\section*{Maximum web speed under a precursor zone}

A web moves at constant speed $U$ under a diethylzinc zone of length $L$, the zinc half-cycle for a ZnO transistor channel. The coverage $\theta$ is the uptake divided by its saturation value $N_s$, in molecules per area. To leave the zone with $\theta\ge q$, where $0<q<1$, the web must satisfy
\begin{equation}
U\le U_{\max}=\frac{s_0FL}{N_s\ln[1/(1-q)]},\qquad F=\frac{p}{\sqrt{2\pi m k_BT}} .
\end{equation}
Here $s_0$ is the reaction probability per strike on an empty site, $F$ the impingement flux, $m$ the molecular mass and $p$ the diethylzinc partial pressure at the web, not the total pressure.

\subsection*{Premises}
\begin{itemize}
\item The gas is ideal, with Maxwellian velocities at temperature $T$, and $p$ is uniform under the zone and zero outside it.
\item Sites are identical and enter empty. Each has area $1/N_s$ and holds one molecule, which never desorbs.
\item Strikes are independent random events at constant rate. A strike on a filled site does nothing.
\end{itemize}

\subsection*{Smallest model: one site}

The site spends a time $L/U$ under the zone, so it receives on average $\lambda=FL/(N_sU)$ strikes. Their number $n$ follows a Poisson distribution. The site stays empty if all $n$ strikes fail, which has probability $(1-s_0)^n$. Summing over $n$,
\begin{equation}
P_{\rm empty}=\sum_{n=0}^{\infty}e^{-\lambda}\frac{\lambda^n}{n!}(1-s_0)^n=e^{-s_0\lambda}.
\end{equation}
The site therefore leaves filled with probability
\begin{equation}
P_{\rm filled}=1-\exp\left(-\frac{s_0FL}{UN_s}\right).
\end{equation}
Requiring $P_{\rm filled}\ge q$ means $s_0FL/(UN_s)\ge\ln[1/(1-q)]$, which is the speed limit above.

\subsection*{Comparison with the general statement}

For a whole surface, the Langmuir rate equation reads
\begin{equation}
N_s\frac{d\theta}{dt}=s_0F(1-\theta),\qquad \theta(0)=0 .
\end{equation}
Integrating up to $t=L/U$ gives $-\ln(1-\theta)=s_0FL/(UN_s)$, so $\theta=P_{\rm filled}$. The single site thus reproduces the general law exactly, with a probability in place of a coverage. For $N$ independent sites the filled fraction has mean $\theta$ and variance $\theta(1-\theta)/N$. The mean is the same for every $N$, and the scatter vanishes as $N\to\infty$.

\subsection*{Numbers}

\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
$T$ & 373.15 K & given\\
$m$ & 123.5 amu & given\\
$p$ & 50 Pa & given\\
$L$ & 10 mm & given\\
$q$ & 0.99 & given\\
$s_0$ & 0.005 & assumed\\
growth per saturated cycle $g$ & 0.15 nm & assumed
\end{tabular}

\medskip
Assume that each adsorbed molecule leaves one Zn atom in the film, that this step is the sole source of Zn, and that the film has the density of wurtzite ZnO. The hexagonal cell holds two Zn atoms in a volume $\sqrt3a^2c/2$, so
\begin{equation}
N_s=\frac{4g}{\sqrt3\,a^2c}.
\end{equation}
With $a=$ 3.25 \AA{} and $c=$ 5.207 \AA{} (room-temperature values compiled in arXiv:1206.3780), $N_s$ is 6.30 × 10¹⁴ cm$^{-2}$. The flux is 6.14 × 10¹⁹ cm$^{-2}$\,s$^{-1}$, and the model's speed limit is
\[
U_{\max}=\text{1.06 m/s}.
\]
At this speed a site spends 9.45 ms under the zone and receives on average 921 strikes. At twice this speed the exponent halves, and the coverage drops to $1-\sqrt{1-q}=$ 0.900.

The web speed $U$ is varied in the figure, which shows the coverage $\theta$ on leaving the zone for $p=$ 50 Pa, $L=$ 10 mm, $T=$ 373.15 K and $s_0=$ 0.005, with $N_s$ as above. The curve is nearly flat close to full coverage at low speed, meets the required coverage $q$ at $U_{\max}$ and falls steadily beyond it.

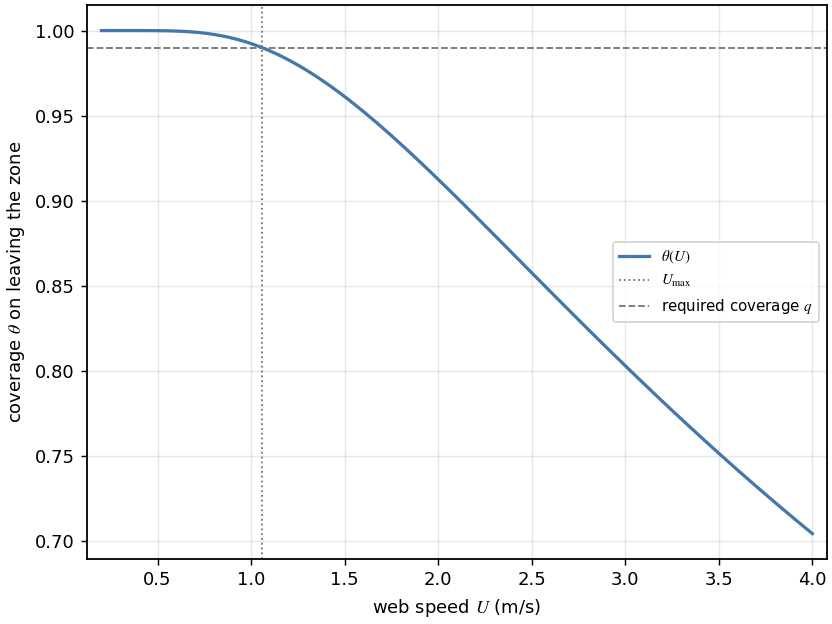

At $U_{\max}$, a square patch of side 1 $\mu$m has a standard deviation in coverage of 4.0 × 10⁻⁵.